\section*{Zero-point isotope effect in $\beta$-hydride elimination}

An isobutyl group bound to aluminium through its CH$_2$ end carries one hydrogen atom on the $\beta$ carbon. In $\beta$-hydride elimination this atom passes to the metal and the alkyl becomes isobutene:
\begin{equation}
\mathrm{Al{-}CH_2{-}CH(CH_3)_2} + {*} \;\longrightarrow\; \mathrm{Al} + \mathrm{CH_2{=}C(CH_3)_2} + \mathrm{H{*}} .
\end{equation}
Here Al is the surface site that holds the alkyl and is vacant after the reaction, and $*$ is an acceptor site on the surface beside the alkyl. Let $k_{\mathrm H}$ be the rate constant of this step, and $k_{\mathrm D}$ that of the same step with deuterium in place of the $\beta$ hydrogen. The aim is to express $k_{\mathrm H}/k_{\mathrm D}$ through vibrational wavenumbers. Cover the text below each prompt marked \textbf{Predict} until you have written down an answer.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The Born--Oppenheimer approximation holds. The nuclei move on a potential energy surface that does not depend on their masses, so H and D share the same minimum, the same saddle point and the same potential barrier $V^\ddagger$.
\item The adsorbed alkyl is in thermal equilibrium at temperature $T$. Its $N$ vibrational modes, which include its motions against the surface, are harmonic.
\item At the saddle point, one coordinate $q$ leads from reactant to product. Motion along $q$ is classical and free in a thin slice around the saddle point, so there is no tunnelling. The other $N-1$ modes are harmonic and separate from $q$. An alkyl that crosses the slice towards the product does not return.
\item The prefactors of the two isotopes are equal, $A_{\mathrm H}=A_{\mathrm D}$, with $A$ as defined in Step 3.
\end{enumerate}

A wavenumber $w$ is a frequency divided by the speed of light $c$, so a vibrational quantum has the energy $hcw$. Sums over the adsorbed alkyl carry the label R and run over $N$ modes. Sums over the transition state carry the label $\ddagger$ and run over the $N-1$ modes that remain when the reaction coordinate is left out.

\subsection*{Step 1: the rate constant as a flux}

Let $m$ be the effective mass for motion along $q$, and $p$ the momentum. A phase-space element $dq\,dp$ holds $dq\,dp/h$ states. Relative to the population of the reactant well, the Boltzmann population of this element at the saddle point is
\begin{equation}
dP=\frac{Q_\ddagger}{Q_{\mathrm R}}\,e^{-V^\ddagger/k_{\mathrm B}T}\,e^{-p^2/2mk_{\mathrm B}T}\,\frac{dq\,dp}{h}.
\end{equation}
$Q_{\mathrm R}$ is the vibrational partition function of the alkyl, with energies counted from the potential minimum. $Q_\ddagger$ is that of the $N-1$ modes at the saddle point, with energies counted from the saddle-point potential.

In a time $dt$, the alkyls with momentum $p>0$ that lie within $dq=(p/m)\,dt$ of the dividing point cross it. Dividing by $dt$ and integrating over positive momenta gives the rate constant:
\begin{equation}
k=\frac{1}{h}\,\frac{Q_\ddagger}{Q_{\mathrm R}}\,e^{-V^\ddagger/k_{\mathrm B}T}\int_0^\infty \frac{p}{m}\,e^{-p^2/2mk_{\mathrm B}T}\,dp .
\end{equation}

\textbf{Predict.} The mass $m$ may differ between H and D. Does it survive the integration?

It does not. With $\varepsilon=p^2/2m$ one has $d\varepsilon=(p/m)\,dp$, and the integral becomes
\begin{equation}
\int_0^\infty e^{-\varepsilon/k_{\mathrm B}T}\,d\varepsilon=k_{\mathrm B}T .
\end{equation}
A heavier particle is slower, but more momentum states are thermally populated, and the two effects cancel. Hence
\begin{equation}
k=\frac{k_{\mathrm B}T}{h}\,\frac{Q_\ddagger}{Q_{\mathrm R}}\,e^{-V^\ddagger/k_{\mathrm B}T}.
\label{eq:tst}
\end{equation}
By premise 1, $V^\ddagger$ is common to both isotopes. The isotope effect therefore enters through $Q_\ddagger$ and $Q_{\mathrm R}$.

\subsection*{Step 2: the partition function of one mode}

A harmonic mode of wavenumber $w$ has the levels $(n+\frac12)hcw$ with $n=0,1,2,\dots$ Write $u=hcw/k_{\mathrm B}T$. Summing the Boltzmann factors gives a geometric series:
\begin{equation}
Q(u)=\sum_{n=0}^{\infty}e^{-(n+1/2)u}=\frac{e^{-u/2}}{1-e^{-u}} .
\label{eq:mode}
\end{equation}
The numerator is the Boltzmann factor of the zero-point energy $hcw/2$. The denominator collects the thermal excitation above the ground level.

\textbf{Predict.} When the mode functions are multiplied together and put into equation (\ref{eq:tst}), which zero-point energies raise the activation energy, and which lower it?

\subsection*{Step 3: separating energy from prefactor}

Harmonic modes are independent, so each partition function is a product of factors (\ref{eq:mode}). The transition-state product stands in the numerator of equation (\ref{eq:tst}), and the reactant product in the denominator. For isotope $i$, either H or D, collect all zero-point factors in one exponential:
\begin{equation}
k_i=A_i\,e^{-E_i/k_{\mathrm B}T},
\end{equation}
\begin{equation}
E_i=V^\ddagger+\frac{hc}{2}\left[\sum_{\ddagger}w_i-\sum_{\mathrm R}w_i\right],
\label{eq:barrier}
\end{equation}
\begin{equation}
A_i=\frac{k_{\mathrm B}T}{h}\;\frac{\prod_{\mathrm R}\left(1-e^{-u_i}\right)}{\prod_{\ddagger}\left(1-e^{-u_i}\right)} .
\label{eq:prefactor}
\end{equation}
This answers the prompt. Zero-point energy at the transition state raises $E_i$, and zero-point energy in the adsorbed alkyl lowers it, because the alkyl starts from its ground level and not from the bottom of its potential well.

\subsection*{Step 4: the ratio}

\textbf{Predict.} Subtract $E_{\mathrm D}$ from $E_{\mathrm H}$. What happens to $V^\ddagger$, and what sign will the reactant sum carry in the exponent of $k_{\mathrm H}/k_{\mathrm D}$?

The common barrier $V^\ddagger$ cancels:
\begin{equation}
E_{\mathrm H}-E_{\mathrm D}=\frac{hc}{2}\left[\sum_{\ddagger}(w_{\mathrm H}-w_{\mathrm D})-\sum_{\mathrm R}(w_{\mathrm H}-w_{\mathrm D})\right].
\end{equation}
By premise 4 the prefactors cancel in the ratio, which is then $e^{-(E_{\mathrm H}-E_{\mathrm D})/k_{\mathrm B}T}$. The minus sign exchanges the order of the two sums:
\begin{equation}
\frac{k_{\mathrm H}}{k_{\mathrm D}}=\exp\left\{\frac{hc}{2k_{\mathrm B}T}\left[\sum_{\mathrm R}(w_{\mathrm H}-w_{\mathrm D})-\sum_{\ddagger}(w_{\mathrm H}-w_{\mathrm D})\right]\right\}.
\label{eq:result}
\end{equation}
This is the zero-point isotope effect. A mode whose wavenumber is the same for both isotopes adds nothing to either sum. Hydrogen reacts faster than deuterium when the isotopic difference in zero-point energy is larger in the adsorbed alkyl than at the transition state.

\subsection*{Step 5: what equal prefactors require}

Equation (\ref{eq:prefactor}) turns premise 4 into a condition that can be checked:
\begin{equation}
\frac{A_{\mathrm H}}{A_{\mathrm D}}=\prod_{\mathrm R}\frac{1-e^{-u_{\mathrm H}}}{1-e^{-u_{\mathrm D}}}\;\prod_{\ddagger}\frac{1-e^{-u_{\mathrm D}}}{1-e^{-u_{\mathrm H}}}=1 .
\label{eq:check}
\end{equation}

\textbf{Predict.} What does each fraction become when the vibrational quanta are large compared with $k_{\mathrm B}T$?

Each exponential tends to zero and each fraction tends to one, so the condition is met in the limit of low temperature. At a finite temperature it is also met if the reactant product and the transition-state product compensate each other. If neither holds, the ratio $A_{\mathrm H}/A_{\mathrm D}$ multiplies the right-hand side of equation (\ref{eq:result}).

\subsection*{Step 6: a model for the deuterium wavenumbers}

To evaluate the sums, let the $\beta$ hydrogen move in three dimensions while all other atoms of the alkyl and the metal stay fixed. Then $N=3$. Near a stationary point the potential is quadratic in the displacement of this atom, with a $3\times3$ matrix of force constants. A positive eigenvalue $\kappa$ of that matrix gives the wavenumber
\begin{equation}
w=\frac{1}{2\pi c}\sqrt{\frac{\kappa}{m_i}},
\end{equation}
where $m_i$ is the mass of the isotope.

\textbf{Predict.} Which quantity in this expression changes on deuteration, and is the change different at the saddle point?

The mass changes and $\kappa$ does not, by premise 1. This holds at the minimum, where all three eigenvalues are positive. It also holds at the saddle point, where two are positive and the negative one belongs to the reaction coordinate. Every mode in the sums therefore obeys
\begin{equation}
w_{\mathrm D}=r\,w_{\mathrm H},\qquad r=\sqrt{\frac{m_{\mathrm H}}{m_{\mathrm D}}} .
\end{equation}
Equation (\ref{eq:result}) reduces to
\begin{equation}
\frac{k_{\mathrm H}}{k_{\mathrm D}}=\exp\left\{\frac{(1-r)\,hc}{2k_{\mathrm B}T}\left[\sum_{\mathrm R}w_{\mathrm H}-\sum_{\ddagger}w_{\mathrm H}\right]\right\}.
\label{eq:model}
\end{equation}

\subsection*{Numerical illustration: isobutyl on Al(111)}

Take isobutyl delivered by triisobutylaluminium to Al(111) at 550 K. The masses are $m_{\mathrm H}=$ 1.00783 amu and $m_{\mathrm D}=$ 2.01410 amu, which give $r=$ 0.7074. The hydrogen wavenumbers in the table are assumed parameters of the fixed-frame model. The deuterium values follow from them by multiplication with $r$.

\begin{center}
\begin{tabular}{lcc}
\hline
Mode & $w_{\mathrm H}$ (cm$^{-1}$), assumed & $w_{\mathrm D}$ (cm$^{-1}$) \\
\hline
Alkyl, C--H stretch & 2900 & 2051 \\
Alkyl, first C--H bend & 1350 & 955.0 \\
Alkyl, second C--H bend & 1300 & 919.6 \\
Transition state, first real mode & 1600 & 1132 \\
Transition state, second real mode & 1100 & 778.1 \\
\hline
\end{tabular}
\end{center}

\textbf{Predict.} Before computing, decide which isotope has the higher activation energy.

The zero-point energies of the two isotopes differ by 101 meV in the adsorbed alkyl and by 49.0 meV at the transition state. The difference of these two gaps is
\begin{equation}
E_{\mathrm D}-E_{\mathrm H}=51.7\ \mathrm{meV},
\end{equation}
so deuterium has the higher activation energy. With $k_{\mathrm B}T=$ 47.4 meV, equation (\ref{eq:model}) gives
\begin{equation}
\frac{k_{\mathrm H}}{k_{\mathrm D}}=2.98 .
\end{equation}

Equation (\ref{eq:check}) tests premise 4 with the same wavenumbers. It gives $A_{\mathrm H}/A_{\mathrm D}=$ 1.001, which differs from one by less than 1 percent. In this model the reactant and transition-state products compensate each other, and the zero-point factor accounts for the harmonic rate ratio to within that margin. The value of $k_{\mathrm H}/k_{\mathrm D}$ rests on the assumed wavenumbers and is a result of the model.

How strongly does the predicted isotope effect depend on temperature and on the assumed stiffness of the transition state? The figure shows equation (\ref{eq:model}) against $T$ for the tabulated hydrogen wavenumber of the first real transition-state mode, 1600 cm$^{-1}$, and for values 400 cm$^{-1}$ lower and higher, with the other four hydrogen wavenumbers held at their tabulated values. Heating lowers the ratio in all three cases, while a softer transition state raises it at every temperature shown, most strongly at the cold end.

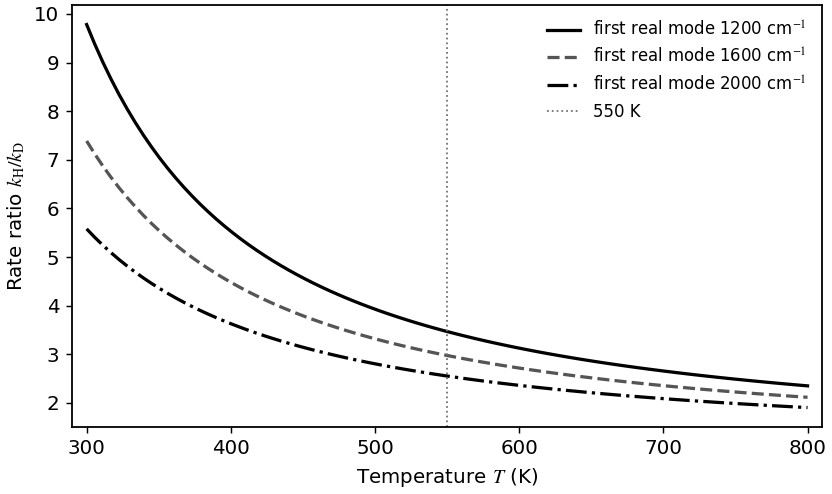

